**Appendix. Restricted diffusion: the long-time decay rate**

A binary salt solution relaxes in a closed cell at open circuit. The derivation gives the decay rate of the concentration difference between the ends, and of the cell potential, when the diffusion coefficient depends on concentration.

**1. Premises and conventions**

The electrolyte is LiPF₆, taken as fully dissociated into Li⁺ and PF₆⁻, in a solvent treated as one component. It fills a stack of glass-fibre separators between two identical flat lithium electrodes at x = 0 and x = L. The following is assumed.

(a) Temperature and pressure are uniform, fields vary along x alone, and there are no side reactions.
(b) The stack has uniform porosity ε, and its fibres are inert and rigid. Its structure multiplies every friction coefficient of the free solution by the same constant τ.
(c) The solution is electroneutral, so both ions have the concentration c per pore volume. The solvent has concentration c₀. The partial molar volumes Ω of the salt and Ω₀ of the solvent are constant, so Ωc + Ω₀c₀ = 1.
(d) No current flows, and the ends pass neither salt nor solvent.

Velocities v are averages over the pore liquid, so the salt flux per cross-section of the stack is εcv. Subscripts +, − and 0 denote cation, anion and solvent. The μ₊ and μ₋ are electrochemical potentials per mole, and μ = μ₊ + μ₋ is the chemical potential of the salt, a function of c.

**2. From friction to Fick's law**

The Stefan–Maxwell force balances are

c ∂μ₊/∂x = τK₊₀(v₀ − v₊) + τK₊₋(v₋ − v₊),
c ∂μ₋/∂x = τK₋₀(v₀ − v₋) + τK₊₋(v₊ − v₋),

with positive friction coefficients K. Zero current and electroneutrality give v₊ = v₋ = v. The ion–ion terms then vanish, and the sum is

c ∂μ/∂x = −τK(v − v₀), K = K₊₀ + K₋₀.  (1)

Next the solvent velocity is eliminated. Adding the two continuity equations, weighted by Ω and Ω₀, shows that the volume flux Ωcv + Ω₀c₀v₀ does not depend on x. It vanishes at the ends, hence everywhere. Therefore v₀ = −Ωcv/(Ω₀c₀), and with (c)

v − v₀ = v(Ω₀c₀ + Ωc)/(Ω₀c₀) = v/(Ω₀c₀).

Inserting this in (1) gives Fick's law in the frame of zero volume flux:

cv = −D_s(c) ∂c/∂x, D_s = D/τ, D(c) = Ω₀c₀c²(dμ/dc)/K.  (2)

D is the Fickian coefficient of the free solution and D_s that of the stack. Salt conservation, ε ∂c/∂t = −∂(εcv)/∂x, becomes

∂c/∂t = ∂/∂x [D_s(c) ∂c/∂x], ∂c/∂x = 0 at x = 0 and L.  (3)

The porosity has cancelled; τ remains.

**3. Approach to the uniform state**

Let D_s be smooth and positive on the closed range of the initial concentrations. By the maximum principle c stays in that range. Integrating (3) over x shows that the mean concentration c∞ is conserved. Write u = c − c∞, which has zero mean, and

D∞ = D_s(c∞), λ = π²D∞/L², Ψ(u) = ∫₀ᵘ D_s(c∞ + q) dq.

Then ∂u/∂t = ∂²Ψ/∂x², with ∂Ψ/∂x = 0 at the ends. Let ‖f‖² be the integral of f² from 0 to L, let subscripts x and t denote derivatives, and let M stand for constants that may differ from place to place.

Multiplying by u, integrating by parts and doubling gives

d‖u‖²/dt = −2∫D_s u_x² dx,

so ‖u_x‖² has a finite integral over all later times. Likewise, since Ψ_t = D_sΨ_xx,

d‖Ψ_x‖²/dt = −2∫Ψ_xxΨ_t dx = −2∫D_s Ψ_xx² dx ≤ 0.  (4)

Because Ψ_x = D_s u_x, the quantity ‖Ψ_x‖² also has a finite time integral. As it never increases, it tends to zero, and so does ‖u_x‖. Having zero mean, u vanishes somewhere, so |u| ≤ √L ‖u_x‖. Thus c tends to c∞ uniformly.

Choose η with 0 < η < 1/3. After some time t*, D_s ≥ (1 − η)D∞ throughout the cell. Since Ψ_x vanishes at both ends, the Poincaré inequality gives ‖Ψ_xx‖ ≥ (π/L)‖Ψ_x‖. With (4) this yields

‖u_x‖ ≤ M e^(−νt), |u| ≤ M e^(−νt), ν = (1 − η)λ > 2λ/3.  (5)

**4. The decay rate**

Expand u in cosines, u = Σ aₙ(t) cos(nπx/L) with n ≥ 1; the term n = 0 is absent because the mean is zero. Projecting the equation for u on each cosine and integrating by parts twice gives

daₙ/dt = −n²λ(aₙ + rₙ), rₙ = (2/(LD∞)) ∫(Ψ − D∞u) cos(nπx/L) dx.  (6)

The remainder rₙ carries all effects of variable D_s. One integration by parts turns it into

rₙ = −(2/(nπD∞)) ∫(D_s − D∞)u_x sin(nπx/L) dx.

Since |D_s − D∞| ≤ M|u|, the bounds (5) give |rₙ| ≤ (M/n)e^(−2νt).

For n = 1, equation (6) reads d(e^(λt)a₁)/dt = −λe^(λt)r₁. The right side is bounded by M e^(−(2ν−λ)t), with 2ν > λ, so its time integral converges. Hence e^(λt)a₁ tends to a constant α.

For n ≥ 2, solving (6) from t* onward gives a free part proportional to e^(−n²λt) and a forced part. The forced part is at most n²λ/(n²λ − 2ν) ≤ 2 times (M/n)e^(−2νt). Let w = u − a₁cos(πx/L). Summing the squares of the amplitudes gives ‖w‖ ≤ M e^(−2νt), while orthogonality of the sines gives ‖w_x‖ ≤ ‖u_x‖ ≤ M e^(−νt). As w also has zero mean, it vanishes somewhere, and

w² ≤ 2‖w‖‖w_x‖ ≤ M e^(−3νt).

So |w| falls at least as fast as e^(−3νt/2), and 3ν/2 > λ. Therefore e^(λt)u tends to α cos(πx/L) uniformly in x. For an initial state with α ≠ 0,

c(0,t) − c(L,t) → 2α exp(−π²D∞t/L²),  (7)

where the arrow means that the ratio of the two sides tends to 1. The rate contains D_s at the final uniform concentration, although D_s varies with c. The earlier history enters through α.

**5. The open-circuit potential**

Equilibrium of Li ⇌ Li⁺ + e⁻ at each electrode gives Fφ = μ₊ + constant, where φ is the potential of the metal and the constant is the same at both ends. At zero current the cation balance is c ∂μ₊/∂x = −τK₊₀(v − v₀). Dividing by (1),

∂μ₊/∂x = (K₊₀/K) ∂μ/∂x = (1 − t₊) ∂μ/∂x, t₊ = K₋₀/K.

Here t₊ is the cation transference number relative to the solvent. Indeed, in a uniform solution carrying current ∂μ/∂x = 0, so the summed balances give K₊₀(v₊ − v₀) = −K₋₀(v₋ − v₀), and the cation share (v₊ − v₀)/(v₊ − v₋) equals K₋₀/K.

With V = φ(0) − φ(L),

V = ∫ g(c) dc from c(L,t) to c(0,t), g = (1 − t₊)(dμ/dc)/F.  (8)

Both limits tend to c∞. For continuous g with g(c∞) ≠ 0, V divided by the concentration difference tends to g(c∞), so

V → 2α g(c∞) exp(−π²D∞t/L²).  (9)

A plot of ln|V| against t thus approaches a line of slope −π²D∞/L².

**6. The next terms**

If D_s is constant, rₙ = 0 and mode n decays as e^(−n²λt). Even modes have equal values at the two ends and cancel in the difference. The next odd mode, n = 3, decays nine times as fast as the first. It vanishes at x = L/6, L/2 and L − L/6, so the difference c(L/6) − c(L − L/6) does not contain it; the next mode there is n = 5, with rate 5²λ.

If D_s varies, the first mode also drives others. Put θ = πx/L, σ = α e^(−λt), δ = D_s′/D_s and κ = D_s″/(6D_s), with derivatives in c taken at c∞. Then u obeys

∂u/∂t = λ ∂²/∂θ² [u + δu²/2 + κu³ + …].

Insert u = σ cos θ + β₂σ² cos 2θ + σ³(β₁ cos θ + β₃ cos 3θ) and compare coefficients:

−2β₂ = −4(β₂ + δ/4), so β₂ = −δ/2;
−3β₁ = −(β₁ + δβ₂/2 + 3κ/4), so β₁ = 3κ/8 − δ²/8;
−3β₃ = −9(β₃ + δβ₂/2 + κ/4), so β₃ = 3δ²/8 − 3κ/8.

The term in σ² cancels between the ends. To third order this driven part gives

c(0,t) − c(L,t) = 2σ(1 + δ²σ²/4).  (10)

For δ ≠ 0 the first driven correction to the difference therefore decays as e^(−3λt), more slowly than the free third mode. Between L/6 and L − L/6 the driven difference is √3σ(1 + β₁σ²), so those positions remove the third mode but not the driven change of the first.

**7. Numerical illustration**

Consider a model stack of 6 equal glass-fibre separators, each 0.25 mm thick, soaked with LiPF₆ solution. Its length is L = 1.50 mm. The made-up readings are V = 0.80 mV at 3600 s and V = 0.16 mV at 5400 s, both taken to lie on the final exponential (9). Then

λ = ln(0.80/0.16)/(5400 s − 3600 s) = 8.94 × 10⁻⁴ s⁻¹,
D∞ = λL²/π² = 2.04 × 10⁻¹⁰ m²/s.

This is the coefficient of the soaked stack at its final uniform concentration. With an assumed τ = 1.3, the free solution of the model has D = τD∞ = 2.65 × 10⁻¹⁰ m²/s.

The weight of the third mode follows if the stack is further assumed to start with a concentration step at x = L/2 and to have constant D_s. The initial amplitudes are then in the ratio |a₃/a₁| = 1/3. At the first reading the ratio has fallen to (1/3)e^(−8λt) = 2.2 × 10⁻¹², so in this model the third mode contributes less than a millionth of the first to the concentration difference.

How soon after the step does the concentration difference between the ends follow a single exponential? The plot shows this difference divided by its initial value, for constant D_s and λ = 8.94 × 10⁻⁴ s⁻¹, together with the contribution of the first mode alone. The full difference starts below the first mode and merges with its straight line well before the first reading at 3600 s.

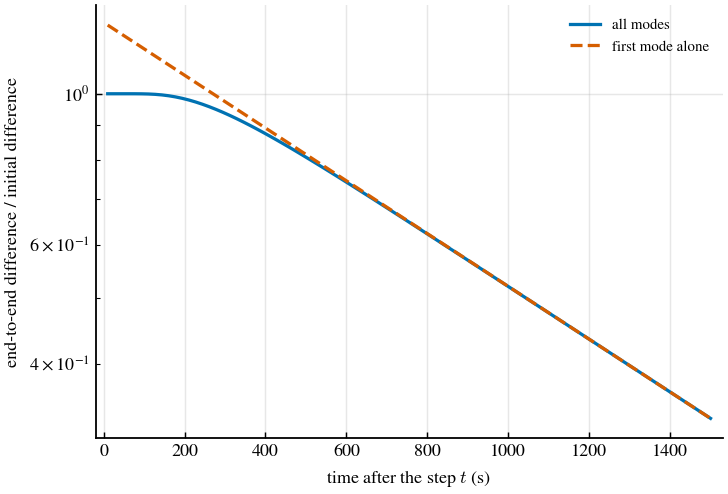

